## Sensitivity of contact resistance and the partition of dissipated power

A planar contact drives its current through two resistive elements at once: the metal–semiconductor interface and the semiconductor sheet beneath it. The relative sensitivity of the contact resistance to each element, and the share of the heat each one releases, are both fixed by the ratio of contact length to transfer length. For each element the two are equal.

### Premises and conventions

A silicide contact of length $d$ and width $W$ covers the region $0<x<d$ of a thin conducting semiconductor layer. The premises are:

1. The state is steady, and nothing varies along the width.
2. The silicide is an equipotential.
3. Lateral current in the semiconductor flows in a sheet of uniform sheet resistance $R_s$.
4. The interface is ohmic, with uniform specific contact resistivity $\rho_c$: a voltage $V$ across it drives the current density $V/\rho_c$.
5. The current $I_0$ enters the sheet at the front edge $x=0$, and no sheet current passes the rear edge $x=d$.

Let $V(x)$ be the potential of the sheet minus that of the silicide, and let $i(x)$ be the sheet current in the direction of increasing $x$. Current from the sheet into the silicide counts as positive. The contact resistance is $R_c=V(0)/I_0$. Heat means Joule heat released within $0<x<d$; Peltier and Thomson heat are not counted. Define

$$L_T=\sqrt{\rho_c/R_s},\qquad u=d/L_T .$$

Partial derivatives with respect to $\rho_c$ or $R_s$ are taken with the other of the two, and $d$ and $W$, held fixed.

### Current, voltage and contact resistance

A strip of length $dx$ has lateral resistance $R_s\,dx/W$ and interface area $W\,dx$. Ohm's law along the sheet and conservation of charge give

$$\frac{dV}{dx}=-\frac{R_s}{W}\,i,\qquad \frac{di}{dx}=-\frac{W}{\rho_c}\,V .$$

Differentiating the second equation and inserting the first gives

$$\frac{d^2i}{dx^2}=\frac{R_s}{\rho_c}\,i=\frac{i}{L_T^2}.$$

The solution with $i(0)=I_0$ and $i(d)=0$ is

$$i(x)=I_0\,\frac{\sinh[(d-x)/L_T]}{\sinh u}.$$

The charge equation then yields the voltage. Since $\rho_c/L_T=R_sL_T$,

$$V(x)=-\frac{\rho_c}{W}\frac{di}{dx}=\frac{R_sL_TI_0}{W}\,\frac{\cosh[(d-x)/L_T]}{\sinh u}.$$

Setting $x=0$ and dividing by $I_0$,

$$R_c=\frac{R_sL_T}{W}\coth u=\frac{\sqrt{\rho_cR_s}}{W}\coth u .$$

### The logarithmic derivatives

Define the sensitivities

$$S_\rho=\frac{\partial\ln R_c}{\partial\ln\rho_c},\qquad S_s=\frac{\partial\ln R_c}{\partial\ln R_s}.$$

The logarithm of the resistance is

$$\ln R_c=\tfrac12\ln\rho_c+\tfrac12\ln R_s-\ln W+\ln\coth u .$$

Because $u=d\sqrt{R_s/\rho_c}$,

$$\frac{\partial\ln u}{\partial\ln\rho_c}=-\frac12,\qquad \frac{\partial\ln u}{\partial\ln R_s}=+\frac12 .$$

The last term of $\ln R_c$ contributes through

$$\frac{d\ln\coth u}{d\ln u}=u\left(\frac{\sinh u}{\cosh u}-\frac{\cosh u}{\sinh u}\right)=-\frac{u}{\sinh u\cosh u}=-\frac{2u}{\sinh2u}.$$

The chain rule therefore gives

$$\boxed{S_\rho=\frac12+\frac{u}{\sinh2u},\qquad S_s=\frac12-\frac{u}{\sinh2u}.}$$

Their sum is 1. This agrees with the scaling of $R_c$: multiplying $\rho_c$ and $R_s$ by a common factor leaves $u$ unchanged and multiplies $R_c$ by that factor.

### The partition of heat

Per unit contact area, the interface releases $p_i=V^2/\rho_c$. The sheet releases $i^2R_s\,dx/W$ in a strip of area $W\,dx$, hence $p_s=R_si^2/W^2$. With $R_s^2L_T^2/\rho_c=R_s$, the solutions above give

$$p_i=\frac{R_sI_0^2}{W^2}\,\frac{\cosh^2[(d-x)/L_T]}{\sinh^2u},\qquad
p_s=\frac{R_sI_0^2}{W^2}\,\frac{\sinh^2[(d-x)/L_T]}{\sinh^2u}.$$

Since $\cosh^2 y-\sinh^2 y=1$, their difference does not depend on position:

$$p_i-p_s=\frac{R_sI_0^2}{W^2\sinh^2u}.$$

At every point under the contact the interface thus releases more heat per area than the sheet. Multiplication by the area $Wd$ gives the difference of the total powers $P_i$ and $P_s$:

$$P_i-P_s=\frac{R_s\,d\,I_0^2}{W\sinh^2u}.$$

For their sum, use $\cosh^2y+\sinh^2y=\cosh2y$ with $y=(d-x)/L_T$:

$$P_i+P_s=\frac{R_sL_TI_0^2}{W\sinh^2u}\int_0^u\cosh2y\,dy
=\frac{R_sL_TI_0^2}{W}\,\frac{\sinh2u}{2\sinh^2u}=I_0^2R_c .$$

The last step uses $\sinh2u=2\sinh u\cosh u$. Dividing the difference by the sum,

$$\frac{P_i-P_s}{P_i+P_s}=\frac{u}{\sinh^2u\,\coth u}=\frac{2u}{\sinh2u}.$$

The two fractions add to 1 and differ by $2u/\sinh2u$, so

$$\boxed{\frac{P_i}{I_0^2R_c}=\frac12+\frac{u}{\sinh2u}=S_\rho,\qquad
\frac{P_s}{I_0^2R_c}=\frac12-\frac{u}{\sinh2u}=S_s.}$$

### Why the fractions equal the sensitivities

The equality follows from a stationarity property. For any smooth trial sheet current $j(x)$ with $j(0)=I_0$ and $j(d)=0$, charge conservation fixes the interface current density as $-j'/W$. The corresponding power is

$$P[j]=\frac1W\int_0^d\left(R_sj^2+\rho_cj'^2\right)dx .$$

Write $j=i+\eta$, where $i$ is the actual current and $\eta$ vanishes at both ends. Then

$$P[i+\eta]=P[i]+\frac2W\int_0^d\left(R_si\eta+\rho_ci'\eta'\right)dx+\frac1W\int_0^d\left(R_s\eta^2+\rho_c\eta'^2\right)dx .$$

Integrating the term in $\eta'$ by parts turns the middle integral into

$$\frac2W\int_0^d\left(R_si-\rho_ci''\right)\eta\,dx=0,$$

because $i''=R_si/\rho_c$. The power is therefore stationary, and minimal, at the actual current distribution.

Now change $\rho_c$ by $\delta\rho_c$ at fixed $I_0$. The current distribution shifts by some $\eta$ of first order in $\delta\rho_c$, with $\eta=0$ at both ends. By stationarity this shift alters the power in second order. The first-order change comes from the explicit factor $\rho_c$ alone:

$$I_0^2\,\frac{\partial R_c}{\partial\rho_c}=\frac1W\int_0^di'^2\,dx=\frac{P_i}{\rho_c}.$$

Multiplication by $\rho_c/(I_0^2R_c)$ gives $S_\rho=P_i/(I_0^2R_c)$. The same argument for $R_s$ gives $S_s=P_s/(I_0^2R_c)$.

### Limits and error propagation

The function $u/\sinh2u$ has the derivative

$$\frac{d}{du}\frac{u}{\sinh2u}=\frac{\sinh2u-2u\cosh2u}{\sinh^22u}<0\qquad(u>0),$$

since $\tanh2u<2u$. It falls from $1/2$ at $u\to0$ to 0 at $u\to\infty$. Consequently $S_\rho$ falls from 1 to $1/2$ as the contact is lengthened, while $S_s$ rises from 0 to $1/2$. For small $u$, the expansion of the hyperbolic sine gives $S_s\simeq u^2/3$. In a long contact, interface and sheet approach equal shares of the heat.

The length ratio $u=d/L_T$ is the only variable on which the plotted $S_\rho$ and $S_s$ depend, so no other parameter has to be fixed. The two curves approach $1/2$ symmetrically from above and below. At $u=2$ the interface still releases a fraction 0.573 of the heat.

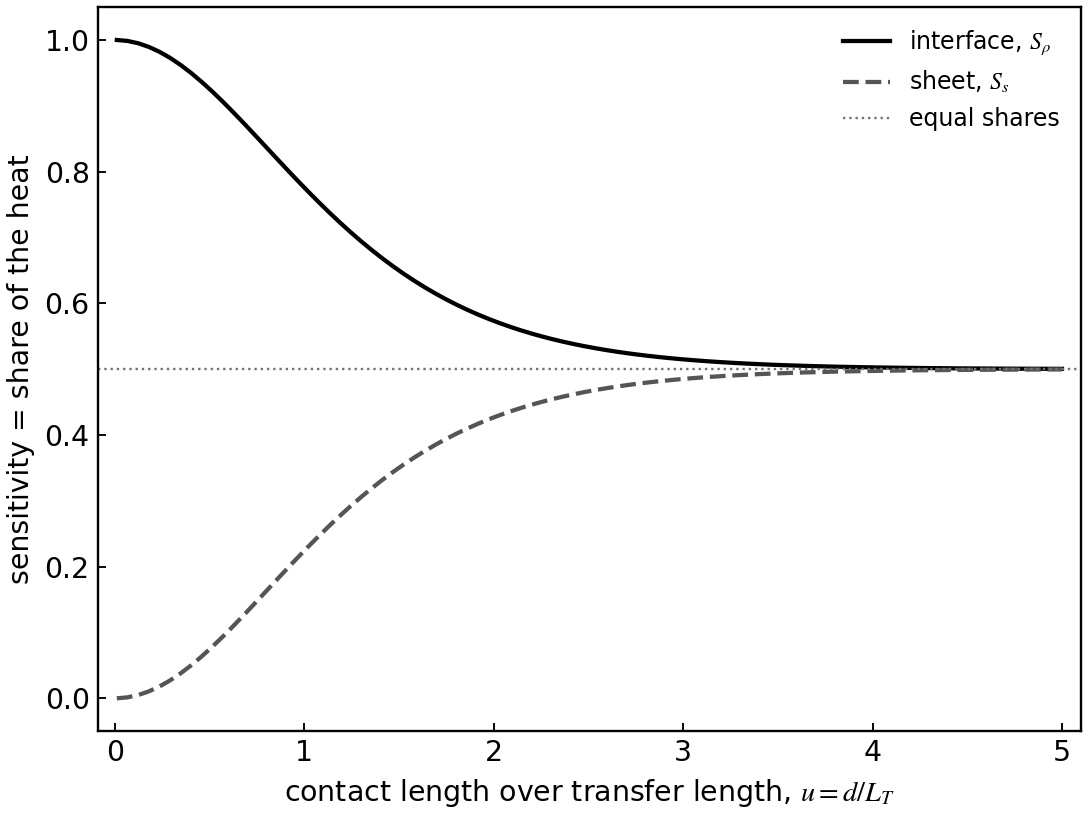

The sensitivities also govern the extraction of $\rho_c$. For small relative changes at fixed $d$ and $W$,

$$\frac{\delta R_c}{R_c}=S_\rho\frac{\delta\rho_c}{\rho_c}+S_s\frac{\delta R_s}{R_s}
\quad\Longrightarrow\quad
\frac{\delta\rho_c}{\rho_c}=\frac1{S_\rho}\left(\frac{\delta R_c}{R_c}-S_s\frac{\delta R_s}{R_s}\right).$$

A relative error in $R_c$ is thus multiplied by $1/S_\rho$, a factor between 1 and 2.

### Illustration: a Ni₂Si contact on n-type 4H-SiC

Consider a model Ni₂Si contact on n-type 4H-SiC with $d=$ 5 µm and $W=$ 100 µm, carrying $I_0=$ 50 mA. The assumed parameters are $\rho_c=$ 10⁻⁵ Ω cm² and $R_s=$ 100 Ω per square. The results below belong to this model.

The transfer length is 3.16 µm, so $u=$ 1.58. The contact resistance is 3.44 Ω, and the voltage across the front edge is 0.172 V. The current density through the interface there is 1.72 × 10⁴ A/cm².

The total Joule power is 8.60 mW. Its partition is

- interface: $S_\rho=$ 0.634, or 5.46 mW;
- sheet: $S_s=$ 0.366, or 3.15 mW.

The local power densities follow from the expressions for $p_i$ and $p_s$:

| Position | $p_i$ (W/cm²) | $p_s$ (W/cm²) |
|---|---:|---:|
| $x=0$ | 2960 | 2500 |
| $x=d/2$ | 815 | 354 |
| $x=d$ | 462 | 0 |

In each row the interface exceeds the sheet by the same 462 W/cm², apart from rounding.

Suppose next that heating at this current changes the parameters uniformly: an assumed fall of $\rho_c$ by 5 % and an assumed rise of $R_s$ by 5 %. The linear formula predicts a fall of $R_c$ by 1.34 %. Inserting the changed parameters into the full expression for $R_c$ gives a fall of 1.39 %. The interface has the larger share of the heat and hence the larger sensitivity, so its falling resistivity outweighs the rising sheet resistance.